Dear colleague,

A compact MOSFET model can pass net charge through its Miller capacitance in every switching cycle, even though all voltages return to their starting values. This happens when the capacitance depends on the drain-source voltage alone. The problem below gives the size of this charge, its effect on the gate driver and the energy balance, and a charge function that removes it.

PROBLEM

A model of a SiC MOSFET rated for 3.3 kV writes the Miller current, counted positive from drain to gate inside the device, as

i = Cgd(Vds) · d(Vds − Vgs)/dt.

Its capacitance curve is

Cgd(V) = C∞ + C₀/(1 + V/Vk) for V ≥ 0,

with assumed parameters C∞ = 10 pF, C₀ = 1000 pF and Vk = 10 V. The curve is taken to describe the device at Vgs = 0.

The drain-source voltage switches between V₁ = 2 V (on) and V₂ = 1800 V (off). The gate-source voltage switches between G₁ = −5 V and G₂ = 20 V, a swing ΔG = G₂ − G₁ = 25 V. The prescribed cycle is a rectangle in the voltage plane:

A: Vgs rises from G₁ to G₂ at Vds = V₂.
B: Vds falls from V₂ to V₁ at Vgs = G₂.
C: Vgs falls from G₂ to G₁ at Vds = V₁.
D: Vds rises from V₁ to V₂ at Vgs = G₁.

The cycle repeats at f = 20 kHz. Find

(a) the net charge through the Miller branch per cycle and the mean driver current it causes,
(b) the net energy that the branch absorbs per cycle,
(c) a charge function Qgd(Vgd) that agrees with the given curve at Vgs = 0, and its charge on each leg.

SOLUTION

(a) Net charge

Multiply the current by dt and integrate around the cycle:

ΔQ = ∮ Cgd(Vds) dVds − ∮ Cgd(Vds) dVgs.

The first integral vanishes, because its integrand depends on Vds alone and Vds returns to its starting value. In the second, legs B and D contribute nothing, since Vgs is constant there. Leg A gives −Cgd(V₂) ΔG and leg C gives +Cgd(V₁) ΔG. Hence

ΔQ = [Cgd(V₁) − Cgd(V₂)] ΔG.

The two capacitances are

Cgd(V₁) = 843 pF,
Cgd(V₂) = 15.5 pF,

so that

ΔQ = (843 pF − 15.5 pF) × 25 V = 20.7 nC.

The positive sign means transfer from drain to gate. Traversing the rectangle in the opposite sense reverses the sign. The result contains no time, so faster or slower edges along the same path leave it unchanged.

For scale, the charge that passes on leg D is

QM = ∫ Cgd(V) dV from V₁ to V₂
= C∞(V₂ − V₁) + C₀Vk ln[(V₂ + Vk)/(V₁ + Vk)]
= 68.1 nC.

The spurious charge is 30.4 percent of it.

Kirchhoff's current law still holds: the current that enters the branch at the drain leaves it at the gate. What is missing is a stored charge fixed by the voltages. If such a charge existed, its differential would be Cgd dVds − Cgd dVgs, and equality of the mixed derivatives would require

∂Cgd/∂Vgs = −∂Cgd/∂Vds.

The left side is zero because Cgd depends on Vds alone. The right side is nonzero wherever the curve has a slope.

For the driver, let the gate be insulated and let the remaining gate charge be a function of Vgs. That remaining charge returns to its starting value after a cycle, so the driver has to remove ΔQ each time. Its mean current out of the gate is

f ΔQ = 20 kHz × 20.7 nC = 0.414 mA.

This is a direct current through an element that is meant to be a capacitor.

(b) Net energy

The energy absorbed by the branch is

W = ∮ (Vds − Vgs) i dt.

On legs B and D the same values of Vds are crossed in opposite directions, at gate voltages G₂ and G₁. Their sum is

∫ Cgd(V) [(V − G₁) − (V − G₂)] dV = ΔG · QM,

with the integral taken from V₁ to V₂. On legs A and C the capacitance is constant, and the mean of Vgs is Gm = (G₁ + G₂)/2 = 7.50 V. These legs give −Cgd(V₂) ΔG (V₂ − Gm) and +Cgd(V₁) ΔG (V₁ − Gm). Altogether

W = ΔG [QM + Cgd(V₁)(V₁ − Gm) − Cgd(V₂)(V₂ − Gm)].

The three terms in the bracket are 68.1 nC, −4.64 nC and −27.8 nC. Multiplied by 25 V, their sum gives

W = 892 nJ per cycle,

or f W = 17.8 mW. The model thus books a loss in a branch that contains no resistor.

(c) The charge function

Let Qgd be the charge on the gate-side plate, as a function of Vgd = Vgs − Vds. A current from drain to gate lowers this charge, so

i = −dQgd(Vgd)/dt.

At Vgs = 0 we have Vds = −Vgd. Agreement with the given curve therefore requires

dQgd/dVgd = C∞ + C₀/(1 − Vgd/Vk) for Vgd ≤ 0.

Integration with Qgd(0) = 0 gives

Qgd = C∞Vgd − C₀Vk ln(1 − Vgd/Vk) for Vgd ≤ 0.

In the on state Vgd is positive, where the given curve supplies no value. I assume that the capacitance keeps its value at zero:

Qgd = (C∞ + C₀) Vgd for Vgd > 0.

Both the charge and its derivative are continuous at Vgd = 0.

The charge passed from drain to gate on a leg is Qgd at its start minus Qgd at its end. The two models compare as follows:

Leg A: old model −0.388 nC; charge function −0.389 nC.
Leg B: old model −68.1 nC; charge function −87.9 nC.
Leg C: old model 21.1 nC; charge function 23.6 nC.
Leg D: old model 68.1 nC; charge function 64.7 nC.
Cycle: old model 20.7 nC; charge function 0.

The zero does not depend on the assumed continuation to positive Vgd. Each corner value of Qgd enters once with a plus sign and once with a minus sign, so the sum vanishes for any single-valued Qgd(Vgd). The same holds for a closed path of any other shape.

The old model and the charge function are compared in the plot by the charge passed from drain to gate since the start of leg A: the first ends the cycle at 20.7 nC, the second at zero. Vds runs between 1800 V and 2 V, evenly on a logarithmic scale, and Vgs runs linearly between −5 V and 20 V. The capacitance parameters are fixed at C∞ = 10 pF, C₀ = 1000 pF and Vk = 10 V.

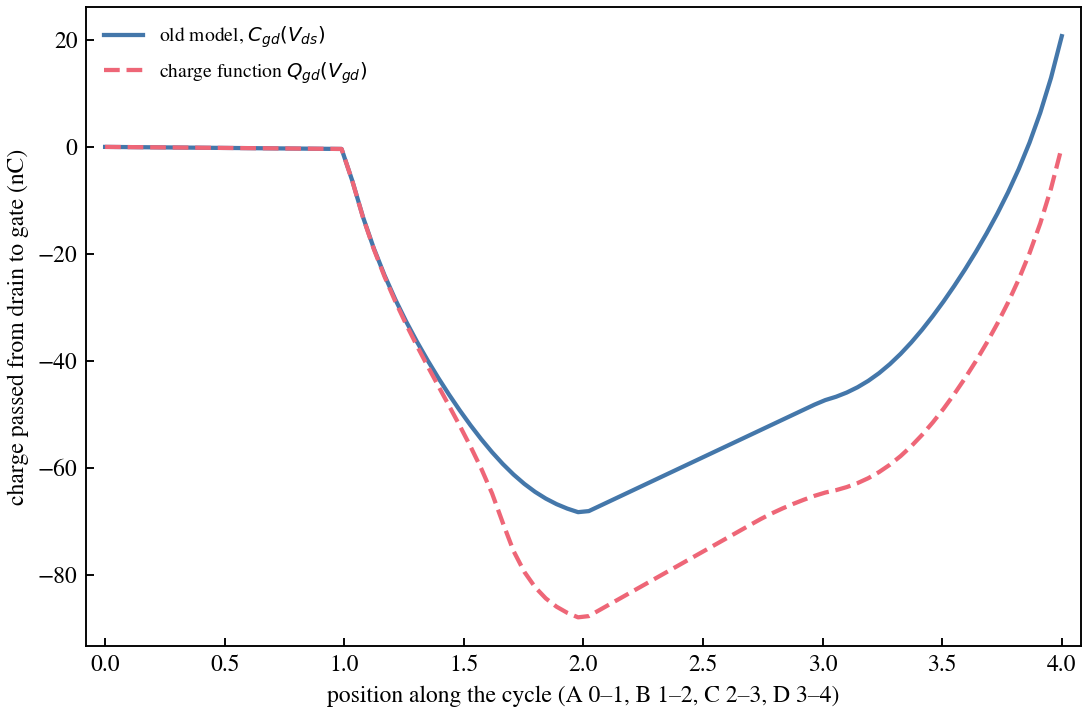

The energy closes as well. With the charge function, (Vds − Vgs) i dt = Vgd dQgd, which is a function of Vgd alone times dVgd. Its integral over a closed cycle is zero, so the spurious loss disappears together with the spurious charge.

To test a model file, drive the Miller branch through legs A to D with ideal voltage sources and integrate its current over one cycle. With the parameters above, the drain-voltage-only form returns 20.7 nC and the charge function returns zero.